Question: How do I get Mori's continued fraction from frequency moments?

I am modelling spin diffusion in paramagnetic EuO at high temperature. I can calculate the first frequency moments of the spin correlation function as traces, and I want to turn them into a continued fraction. Where does the fraction come from, how do its coefficients follow from the moments, and what survives when I cut it off? Do I need projection operators, and do I end up with a diffusion constant?

Answer

Conventions and result

Take a system with Hamiltonian H and finitely many states, at inverse temperature β. Its operators form a vector space with the Kubo scalar product

(X, Y) = (1/β) ∫₀^β dλ ⟨X† e^(−λH) Y e^(λH)⟩,

where ⟨…⟩ is the canonical average. For β → 0 this becomes Tr(X†Y)/Tr 1. The generator of the motion, GX = (i/ħ)[H, X], is anti-Hermitian: (X, GY) = −(GX, Y). Its eigenvalues iω are imaginary, so the normalised correlation function of an observable A is

C(t) = (A, e^(Gt)A)/(A, A) = ∫ e^(iωt) dμ(ω),

where the spectrum μ is a positive measure of total weight 1. Assume that μ is even. Of its moments mₖ = ∫ ωᵏ dμ the odd ones then vanish, and m₂ₖ = (GᵏA, GᵏA)/(A, A). A tilde denotes the Laplace transform, with Re z > 0:

C̃(z) = ∫₀^∞ e^(−zt) C(t) dt = ∫ dμ(ω)/(z − iω).

The result is

C̃(z) = 1/(z + D₁/(z + D₂/(z + …))),   (1)

D₁ = m₂,   D₂ = m₄/m₂ − m₂,   D₃ = [m₆/m₂ − (m₄/m₂)²]/D₂,   (2)

with all Dₙ ≥ 0. If a coefficient vanishes, the fraction ends there and later ones are undefined. Truncation at level n means setting Dₙ₊₁ = 0. It preserves the moments up to m₂ₙ and lowers m₂ₙ₊₂ by D₁D₂⋯Dₙ₊₁.

Derivation 1: repeated projection

Step 1. Build orthogonal operators f₀ = A, f₁, f₂, … by

fₙ₊₁ = Qₙ₊₁Gfₙ,

where Qₙ projects onto the orthogonal complement of f₀, …, fₙ₋₁, and Q₀ = 1. Suppose that each fₖ with k ≤ n is a polynomial in G, with the parity of k, applied to A. Then (fₙ, Gfₙ) is a combination of odd moments and vanishes.

For k < n use (fₖ, Gfₙ) = −(Gfₖ, fₙ). Since Gfₖ is fₖ₊₁ plus a combination of f₀, …, fₖ, this product is zero for k < n − 1 and equals −(fₙ, fₙ) for k = n − 1. The projection therefore removes a single term:

fₙ₊₁ = Gfₙ + Dₙfₙ₋₁,   Dₙ = (fₙ, fₙ)/(fₙ₋₁, fₙ₋₁),   (3)

starting from f₁ = Gf₀. The new operator has the parity of n + 1, which completes the induction. Each Dₙ is a ratio of squared norms, so Dₙ ≥ 0.

Step 2. Define the projected generator Gₙ = QₙGQₙ and split the motion it generates:

e^(Gₙt)fₙ = cₙ(t)fₙ + w(t),

with w in the range of Qₙ₊₁. Here cₙ(0) = 1, w(0) = 0 and c₀ = C. By (3), Gₙfₙ = fₙ₊₁. The components of the equation of motion along fₙ and orthogonal to it are

dcₙ/dt = −(fₙ₊₁, w)/(fₙ, fₙ),

dw/dt = Gₙ₊₁w + cₙfₙ₊₁.

The second has the solution

w(t) = ∫₀^t dτ cₙ(τ) e^(Gₙ₊₁(t − τ)) fₙ₊₁.

Inserting it into the first gives

dcₙ/dt = −Dₙ₊₁ ∫₀^t dτ cₙ₊₁(t − τ) cₙ(τ).

The memory kernel of each level is thus Dₙ₊₁ times the correlation function of the next. The Laplace transform reads zc̃ₙ − 1 = −Dₙ₊₁c̃ₙ₊₁c̃ₙ, or

c̃ₙ = 1/(z + Dₙ₊₁c̃ₙ₊₁).   (4)

Iteration from n = 0 gives (1).

Step 3. From (3),

f₁ = GA,   f₂ = (G² + D₁)A,   f₃ = [G³ + (D₁ + D₂)G]A.

Normalise (A, A) = 1 and use (A, G²ᵏA) = (−1)ᵏm₂ₖ. Then (f₁, f₁) = m₂, so D₁ = m₂. Next,

(f₂, f₂) = m₄ − 2D₁m₂ + D₁² = m₄ − m₂²,

so D₂ = m₄/m₂ − m₂ and D₁ + D₂ = m₄/m₂. Finally,

(f₃, f₃) = m₆ − 2(D₁ + D₂)m₄ + (D₁ + D₂)²m₂ = m₆ − m₄²/m₂.

Division by (f₂, f₂) = m₂D₂ gives D₃ as in (2).

Step 4. In the orthonormal basis eₙ = fₙ/√(fₙ, fₙ), equation (3) describes a chain:

Geₙ = √(Dₙ₊₁) eₙ₊₁ − √(Dₙ) eₙ₋₁.

Hence m₂ₖ = (−1)ᵏ(e₀, G²ᵏe₀) is a sum over walks of 2k unit steps on the levels 0, 1, 2, … that start and end at 0. Each walk carries a factor Dⱼ for every downward step j → j − 1. Truncation removes the walks that reach level n + 1. None with 2n or fewer steps does so. With 2n + 2 steps there is one, straight up and back, of weight D₁⋯Dₙ₊₁. This proves the truncation rule.

Derivation 2: functions with positive real part

Step 1. Start from an even positive measure μ of weight 1 with finite moments, and put

g₀(z) = ∫ dμ(ω)/(z − iω).

If m₂ = 0, then g₀ = 1/z and the fraction has ended, so take m₂ > 0. For Re z > 0 the Cauchy–Schwarz inequality gives

Re g₀ = Re z ∫ dμ/|z − iω|² ≥ |g₀|² Re z.

The integral is positive, so g₀ has no zero in this half-plane. Dividing by |g₀|² gives Re(1/g₀) ≥ Re z. Therefore

h(z) = 1/g₀(z) − z

is analytic there, with Re h ≥ 0.

Step 2. Expand 1/(z − iω) as a finite geometric sum and bound the remainder with |z − iω| ≥ z for real z > 0. This gives, to every order as z → +∞, the asymptotic series

g₀ ~ 1/z − m₂/z³ + m₄/z⁵ − m₆/z⁷ + …

Consequently h has a series in odd powers of 1/z, with real coefficients and leading term m₂/z.

Now apply the Hamburger–Nevanlinna theorem. If a function is analytic with non-negative real part for Re z > 0, and has for z → +∞ an asymptotic series Σ iᵏaₖ/zᵏ⁺¹ with real aₖ, then it equals ∫ dν(ω)/(z − iω). The positive measure ν is uniquely fixed by the function and has the moments aₖ.

For h the weight of ν is m₂. Since h is real on the real axis, the reflected measure represents the same function, so ν is even. Thus μ₁ = ν/m₂ satisfies all the premises placed on μ. Calling its transform g₁, we have

g₀ = 1/(z + D₁g₁),   D₁ = m₂.

The argument repeats for μ₁, μ₂, …, giving gₙ = 1/(z + Dₙ₊₁gₙ₊₁) and hence (1). Each Dₙ₊₁ is the second moment of the positive measure μₙ, so it is non-negative.

Step 3. Let m′₂ₖ be the moments of μ₁. Comparing powers of 1/z in zg₀ + D₁g₀g₁ = 1 gives

m₂ₖ₊₂ = D₁ Σⱼ m′₂ⱼ m₂ₖ₋₂ⱼ,   j = 0, …, k.

The cases k = 1 and k = 2 yield

m′₂ = m₄/m₂ − m₂,   m′₄ = m₆/m₂ − 2m₄ + m₂².

The first is D₂. The same relation one level down reads D₃ = m′₄/m′₂ − m′₂, so

D₂D₃ = m′₄ − D₂² = m₆/m₂ − (m₄/m₂)².

This is (2).

Step 4. Let ĝₖ be the functions of the truncated fraction, with ĝₙ = 1/z. For k < n, subtracting the two recursions gives

gₖ − ĝₖ = −Dₖ₊₁ gₖ ĝₖ (gₖ₊₁ − ĝₖ₊₁).

At large z each level supplies a factor −Dₖ₊₁/z², and the last difference is gₙ − ĝₙ = −Dₙ₊₁/z³ + …. Therefore

g₀ − ĝ₀ = (−1)ⁿ⁺¹ D₁⋯Dₙ₊₁/z²ⁿ⁺³ + …

The moment m₂ₖ multiplies (−1)ᵏ/z²ᵏ⁺¹, so the moments agree through m₂ₙ, and truncation lowers m₂ₙ₊₂ by D₁⋯Dₙ₊₁.

What each route assumes

Derivation 1 assumes linear dynamics with a time-independent generator that is anti-Hermitian in a positive scalar product. Positivity gives the sign of Dₙ, and anti-Hermiticity gives the three-term recurrence. The finite dimension ensures that all powers and exponentials exist, and the even spectrum removes the terms (fₙ, Gfₙ). This route identifies the operator fₙ whose projected motion supplies the memory at each level.

Derivation 2 assumes a positive, even, normalised spectrum with finite moments, and it uses the representation theorem. It needs no Hamiltonian or projector, and it covers continuous spectra with finite moments. A Lorentzian, whose m₂ diverges, lies outside its premises. Where both routes apply, they start from the same function and obey the same recursion, so gₙ = c̃ₙ.

Neither route assumes weak coupling or separated time scales. Both establish (1) at any finite depth, with the remainder kept. For convergence of an infinite fraction, add Carleman's condition that the sum of m₂ₖ^(−1/(2k)) over k ≥ 1 diverges. The moments then determine μ. Each truncation is the transform of a finite chain's positive spectrum, and by the moment convergence theorem these spectra converge weakly to μ. Since 1/(z − iω) is bounded and continuous in ω, the truncations converge to C̃(z) for Re z > 0.

A spin model for EuO

The Eu sites of the rock-salt structure form an fcc lattice. Each has Z = 12 neighbours, at displacements δ, and each bond belongs to p = 4 triangles of bonds. Assume dimensionless spins with quantum number s, periodic boundaries, β → 0, and

H = −J Σ Sᵢ·Sⱼ,

with each nearest-neighbour bond counted once. Measure time in units of ħ/J and put x = s(s + 1)/3. For a wave vector q choose

A = Σ φᵢSᵢᶻ,   φᵢ = cos(q·rᵢ),   γ = (1/Z) Σ cos(q·δ) < 1.

A is Hermitian, so cyclicity of the trace makes C(t), and hence μ, even. Summing over bonds, define

B = Σ (φᵢ − φⱼ)² = Z(1 − γ) Σ φᵢ².

The equation of motion dSᵢ/dt = Σⱼ Sᵢ×Sⱼ, with j running over neighbours, gives the bond sum

f₁ = Σ (φᵢ − φⱼ)(Sᵢ×Sⱼ)ᶻ.

Thus (A, A) = x Σ φᵢ² and (f₁, f₁) = 2x²B.

Next, Gf₁ splits into mutually orthogonal one-, two- and three-site parts. A bond acting on its own cross product gives

2x(Sⱼᶻ − Sᵢᶻ) + Sᵢ·Yⱼ − Sⱼ·Yᵢ,   Yᵢ = (SᵢᶻSᵢ + SᵢSᵢᶻ)/2 − xẑ,

where ẑ is the unit vector of the spin axis. The one-site terms sum to −D₁A and cancel in f₂. The normalised trace of Yᵢ·Yᵢ is 2x² − x/2, so the two-site terms contribute (4x³ − x²)B to (f₂, f₂).

For two neighbours j, k of a centre i, put u = φⱼ − φᵢ, v = φₖ − φᵢ and Tᵢ = Sᵢᶻ(Sⱼ·Sₖ), with Tⱼ and Tₖ defined cyclically. Their three-site term is

(u + v)Tᵢ − vTⱼ − uTₖ.

Each T has squared norm 3x³, and their mutual overlaps are x³. A combination whose coefficients sum to zero therefore has squared norm 2x³ times the sum of the squared coefficients. Summing (u + v)² + u² + v² over centres and pairs gives [4Z − 6 + Z(1 − γ)]B.

On a triangle, three centres feed the same three operators. Adding their coefficients before squaring gives 3 instead of 5 times the sum of (φᵢ − φⱼ)² over its sides, so we subtract 2pB. Taking the ratios in (3) and restoring units,

D₁ = 2xZ(1 − γ)(J/ħ)²,

D₂ = [x(5Z − Zγ − 4 − 2p) − 1/2](J/ħ)².

For q → 0 and cubic lattice constant a, these become

D₁/q² → 2xa²(J/ħ)²,   D₂ → (36x − 1/2)(J/ħ)².

Take the compiled values a = 5.144 Å (Söllinger 2010) and Curie temperature Tc = 69.3 K (arXiv:1003.2039). With an assumed s = 3.5, and J fixed by the assumed mean-field relation kB·Tc = ZxJ, the model has J/kB = 1.10 K. Its long-wavelength coefficients are D₁/q² = 5.76 × 10⁴ m²/s² and √D₂ = 1.98 × 10¹² s⁻¹.

A truncated fraction describes a finite chain, whose correlation function is a sum of undamped oscillations and possibly a constant. To obtain diffusion, pass to the infinite lattice and assume a form for c₁ with finite c̃₁(0). Put z = q²ζ in (4) and let q → 0 at fixed ζ:

q²C̃ → 1/(ζ + Λ),   Λ = lim D₁c̃₁(0)/q².

This corresponds to C(t) = exp(−Λq²t), so Λ is the spin diffusion constant.

Assuming the Gaussian c₁(t) = exp(−D₂t²/2) gives c̃₁(0) = √(π/(2D₂)), and

Λ = 2xa²(J/ħ) √(π/(72x − 1)) = 3.65 × 10⁻⁴ cm²/s.

Assuming instead Dₙ = D₂ for all n ≥ 2 gives c̃₁ = 1/(z + D₂c̃₁). Then c̃₁(0) = 1/√D₂ and Λ = 2.91 × 10⁻⁴ cm²/s, smaller by the factor √(π/2). Both closures reproduce m₂ and m₄. These two moments therefore do not determine Λ, and each value belongs to the spin model together with its closure.

Three curves with the same m₂ and m₄ rise together and then part: the two closures settle at different values of Λ, while the fraction truncated at level 2 oscillates without damping and gives no diffusion constant. Each is the running integral (D₁/q²) ∫₀^t dτ c₁(τ) of the memory kernel for q → 0, with s = 3.5 and J/kB = 1.10 K. Its limit at long times, where one exists, is Λ.

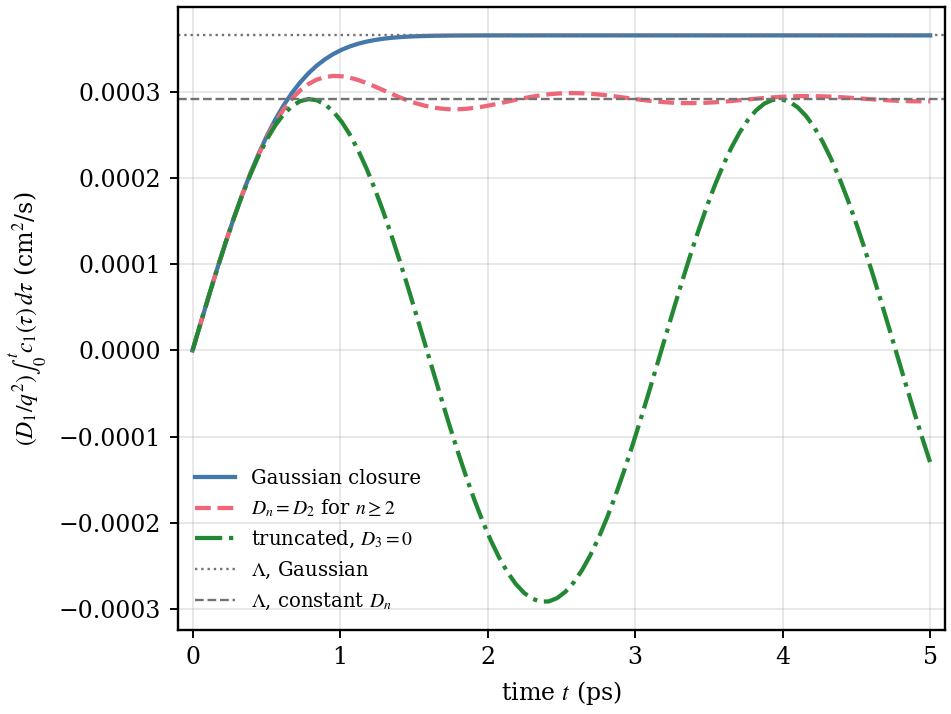

